Berry phase, charge and exchange angle of Laughlin quasiholes

1. Conventions

N spin-polarised electrons of charge −e (e > 0) and effective mass M move in the xy plane. Positions are written z = x + iy, with complex conjugate z* and area element d²z = dx dy. The magnetic field has magnitude B and points along the negative normal of the plane, with vector potential A = (B/2)(y, −x). The magnetic length is ℓ = √(ħ/(eB)) and the flux quantum is Φ₀ = h/e, so that 2πℓ²B = Φ₀. Loops are simple closed curves traversed counterclockwise.

The kinetic momentum Π = p + eA obeys [Π_x, Π_y] = iħeB. The kinetic energy is therefore

Π²/(2M) = (Π_x − iΠ_y)(Π_x + iΠ_y)/(2M) + ħeB/(2M),

with Π_x + iΠ_y = −2iħ[∂/∂z* + z/(4ℓ²)]. The first term is non-negative and vanishes on f(z) exp(−|z|²/(4ℓ²)) with f analytic. These functions form the lowest Landau level.

2. Premises

P1 (states). Let m be an odd positive integer. The state with quasiholes at η₁, …, η_K is the Laughlin state Ψ = F/√Z, where Z = ⟨F|F⟩ and

F = ∏_a ∏_j (z_j − η_a) × ∏_(j<k) (z_j − z_k)^m × exp(−Σ_j |z_j|²/(4ℓ²)).   (1)

The indices j, k label electrons and a, b label quasiholes. F is antisymmetric in the electrons and lies in the lowest Landau level. It is single-valued and symmetric in the η_a.

P2 (adiabatic transport). Identical traps hold the quasiholes and make Ψ a non-degenerate eigenstate, separated from the other states by a gap. The traps move in the adiabatic limit. By the adiabatic theorem, a closed cycle multiplies the state by the dynamical phase factor and by exp(iγ), with the Berry phase

γ = i ∮ ⟨Ψ|dΨ⟩.   (2)

P3 (screening). Equation (1) gives |F|² = exp(−U), where

U = −2m Σ_(j<k) ln|z_j − z_k| − 2 Σ_a Σ_j ln|z_j − η_a| + Σ_j |z_j|²/(2ℓ²).

This is the Boltzmann weight of a two-dimensional plasma with logarithmic repulsion, a uniform neutralising background and fixed impurities at the η_a. We assume that m is such that this plasma is a screening fluid, in the following sense. The mean electron density is

n(z) = n_bg(z) + Σ_a δn(|z − η_a|).   (3)

The part n_bg does not depend on the quasihole positions and has a constant value n₀ in the bulk of the droplet. Each cloud δn is circularly symmetric and is taken to vanish beyond a radius ξ. The mean potential of the plasma is constant in the bulk outside the clouds.

P4 (geometry). The quasiholes stay more than 2ξ apart. Their clouds, their paths and the areas enclosed by the paths lie in the bulk.

3. Bulk density and content of a cloud

The mean potential that belongs to U is

u(z) = −2m ∫ d²z′ n(z′) ln|z − z′| − 2 Σ_a ln|z − η_a| + |z|²/(2ℓ²).

With ∇² ln|z| = 2πδ²(z) and ∇²|z|² = 4,

∇²u = −4πm n(z) − 4π Σ_a δ²(z − η_a) + 2/ℓ².   (4)

Outside the clouds u is constant by P3, so the right side vanishes and

n₀ = 1/(2πmℓ²) = B/(mΦ₀).   (5)

The filling factor 2πℓ²n₀ is thus 1/m.

Now integrate (4) over a disc that contains one whole cloud and no part of another. The gradient of u vanishes on the rim, so the left side gives zero by Gauss's theorem. On the right, the n₀ term cancels 2/ℓ² by (5). What remains is −4πm ∫ δn d²z − 4π = 0, or

∫ δn d²z = −1/m.   (6)

Each quasihole removes on average 1/m of an electron from its neighbourhood.

4. The Berry connection in terms of the density

F is a polynomial in each η_a and does not contain η_a*. Differentiating (1) gives

∂F/∂η_a = F Σ_j 1/(η_a − z_j).

The sum is a one-body operator, so its expectation value is an integral over the density:

⟨F|dF⟩/Z = Σ_a w_a dη_a,   where w_a = ∫ d²z n(z)/(η_a − z).   (7)

The normalisation changes by dZ = ⟨F|dF⟩ + ⟨dF|F⟩, so dZ/Z = 2 Re Σ_a w_a dη_a. Hence

⟨Ψ|dΨ⟩ = ⟨F|dF⟩/Z − dZ/(2Z) = i Im Σ_a w_a dη_a.

The normalisation has cancelled the real part. Inserting this in (2) gives

γ = −Im ∮ Σ_a w_a dη_a.   (8)

5. Contribution of a cloud

Divide the cloud centred at η_b into rings z = η_b + r exp(iφ), and put D = η_a − η_b. The angular average needed in (7) is

(1/2π) ∫ dφ/(D − r exp(iφ)) = 1/D for r < |D|, and 0 for r > |D|,   (9)

with φ running from 0 to 2π. For r < |D| the integrand is a geometric series in r exp(iφ)/D, and the average keeps its constant term 1/D. For r > |D| it is a series in negative powers of exp(iφ) with no constant term, so the average is zero.

For the quasihole's own cloud D = 0, and every ring contributes zero. For any other cloud |D| > ξ by P4, so every ring contributes with the factor 1/D, and the total weight is given by (6). Therefore

w_a = w_bg(η_a) − (1/m) Σ_(b≠a) 1/(η_a − η_b),   (10)

where w_bg(η) = ∫ d²z n_bg(z)/(η − z).

6. One quasihole taken round a loop

Move η₁ round a loop C of area S and keep the other quasiholes fixed. By Section 5 its own cloud drops out of w₁. We may therefore replace n by n′ = n − δn(|z − η₁|), which by (3) does not depend on η₁. The density is bounded and 1/|η₁ − z| is integrable in the plane, so the two integrations in (8) may be interchanged:

γ = −Im ∫ d²z n′(z) ∮ dη₁/(η₁ − z).

By Cauchy's theorem the loop integral is 2πi for z inside C and zero for z outside. Thus

γ = −2π N_enc,   (11)

where N_enc is the integral of n′ over the interior of C. The Berry phase has magnitude 2π times the mean number of enclosed electrons, counted without the cloud of the moving quasihole.

7. The charge

If C encloses no other quasihole, N_enc = n₀S. Equations (5) and (11) then give

γ = −2πBS/(mΦ₀) = −(e/m)BS/ħ.   (12)

A particle of charge q taken round C acquires the Aharonov–Bohm phase (q/ħ) ∮ A·dl. In our convention

∮ A·dl = (B/2) ∮ (y dx − x dy) = −BS,

so this phase is −qBS/ħ. It agrees with (12) for every area S when

q = +e/m.   (13)

This equals the charge of the cloud, which by (6) is (−e)(−1/m).

8. Enclosed quasiholes

Let C enclose N_q fixed quasiholes. By P4 each of their clouds lies wholly inside C, and the clouds of the remaining fixed quasiholes lie wholly outside. Equation (6) gives N_enc = n₀S − N_q/m, and (11) becomes

γ = −2πBS/(mΦ₀) + 2πN_q/m.   (14)

Each enclosed quasihole changes the phase by +2π/m. Within P4 this change is independent of the shape and size of C and of the position of the enclosed quasihole.

9. The exchange angle

Take two quasiholes and move each to the starting point of the other. Let their two paths together form a loop C of area S, and let η₁ − η₂ turn through +π. Since F is symmetric in η₁ and η₂, Ψ returns to itself with no extra factor, and (8) applies to this cycle. By (10),

w₁dη₁ + w₂dη₂ = w_bg(η₁)dη₁ + w_bg(η₂)dη₂ − (1/m)(dη₁ − dη₂)/(η₁ − η₂).

The first two terms combine into one integral of w_bg round C, which contributes −2πn₀S to γ as in Section 6. The last term is −(1/m) d ln(η₁ − η₂). The imaginary part of the logarithm is the angle of η₁ − η₂, which grows by π. Hence

γ_exchange = −2πn₀S + π/m.

The first term is the Aharonov–Bohm phase (12) of a single quasihole on the same loop. The exchange angle θ is defined as the remainder:

θ = π/m.   (15)

A counterclockwise exchange thus gives the statistical factor exp(iπ/m), and the reversed exchange gives exp(−iπ/m). Two successive exchanges turn η₁ − η₂ through 2π and give 2θ = 2π/m, in agreement with (14). For m = 1 the factor is −1, as for fermions. For m ≥ 3 it is neither +1 nor −1, so the quasiholes obey fractional statistics. Results (11) to (15) hold under P1 to P4.

10. Numerical illustration: a GaAs Fabry–Perot interferometer at filling 1/3

Take m = 3 and B = 9 T. Model the interferometer as a cell between two constrictions, with an assumed area S = 0.5 μm². The numbers below belong to this model, which has three further premises.

(a) A quasihole is backscattered coherently at the first or the second constriction, with constant positive amplitudes t₁ and t₂. Repeated circuits of the cell are omitted.

(b) The two routes differ by one circuit of the cell. Their relative phase is taken to be the bulk result (14) plus a constant φ₀, where N_q counts the quasiholes localised in the cell.

(c) S stays fixed, and the filling outside the clouds stays 1/3, when B or N_q changes.

The backscattering probability is then

P_back = |t₁ + t₂ exp(i(γ + φ₀))|² = t₁² + t₂² + 2t₁t₂ cos(γ + φ₀).   (16)

Neither the effective mass nor the dielectric constant of GaAs enters (14). The magnetic length is ℓ = 8.55 nm, and (5) gives n₀ = 7.25 × 10¹⁰ cm⁻². The cell holds BS/Φ₀ = 1088.1 flux quanta. The quasihole charge is e/3 = 5.34 × 10⁻²⁰ C.

Choose φ₀ so that the cosine in (16) equals 1 at this field for N_q = 0. Equations (11) and (14) give:

N_q = 0:  N_enc = 362.70,  change of γ = 0,  cosine = 1
N_q = 1:  N_enc = 362.37,  change of γ = 2.09 rad,  cosine = -0.5
N_q = 2:  N_enc = 362.03,  change of γ = 4.19 rad,  cosine = -0.5
N_q = 3:  N_enc = 361.70,  change of γ = 6.28 rad,  cosine = 1.0

At fixed N_q, γ falls by 2π when the field rises by one period,

ΔB = 3Φ₀/S = 24.8 mT.

One added quasihole raises γ by 2π/3. A field increase of Φ₀/S = 8.27 mT restores the former phase, so the fringes shift towards higher field by one third of a period, and three added quasiholes restore the pattern. The phase jump per quasihole is 2π/3 = 2.09 rad, which is twice the exchange angle θ = π/3 = 1.05 rad.

How much extra field undoes the phase of the enclosed quasiholes? The plot shows the change of γ given by (14) against the field increase δB for N_q = 0 to 3, at m = 3 and S = 0.5 μm², measured from its value at B = 9 T and N_q = 0. Each quasihole lifts the falling line by 2π/3, so it meets the initial phase 8.27 mT further on, and for three quasiholes this displacement is one full period, 24.8 mT.

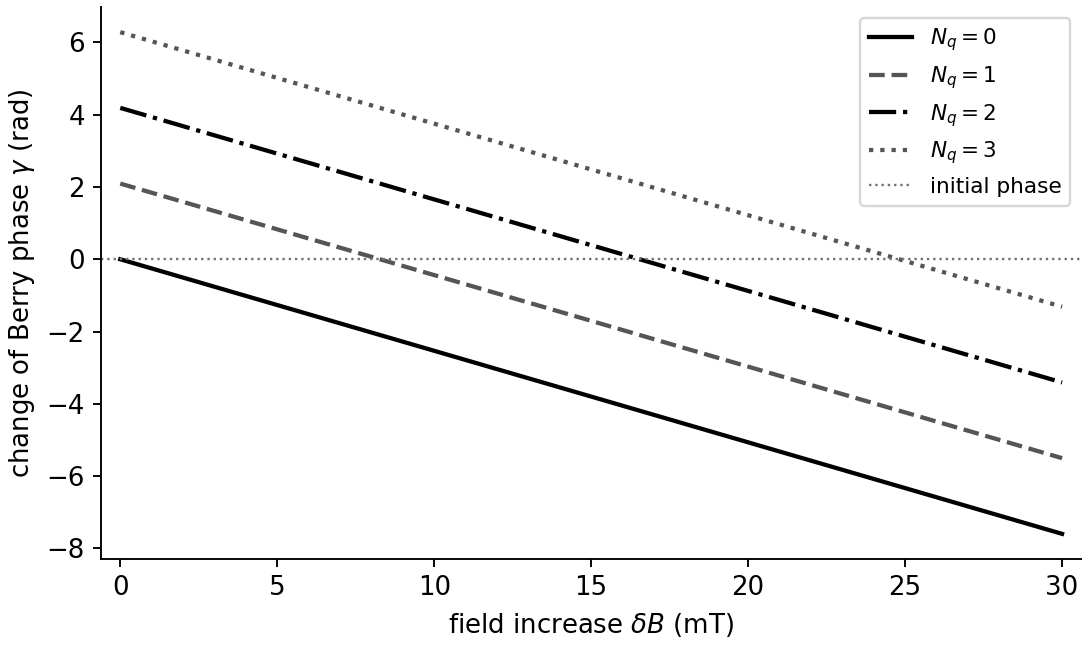

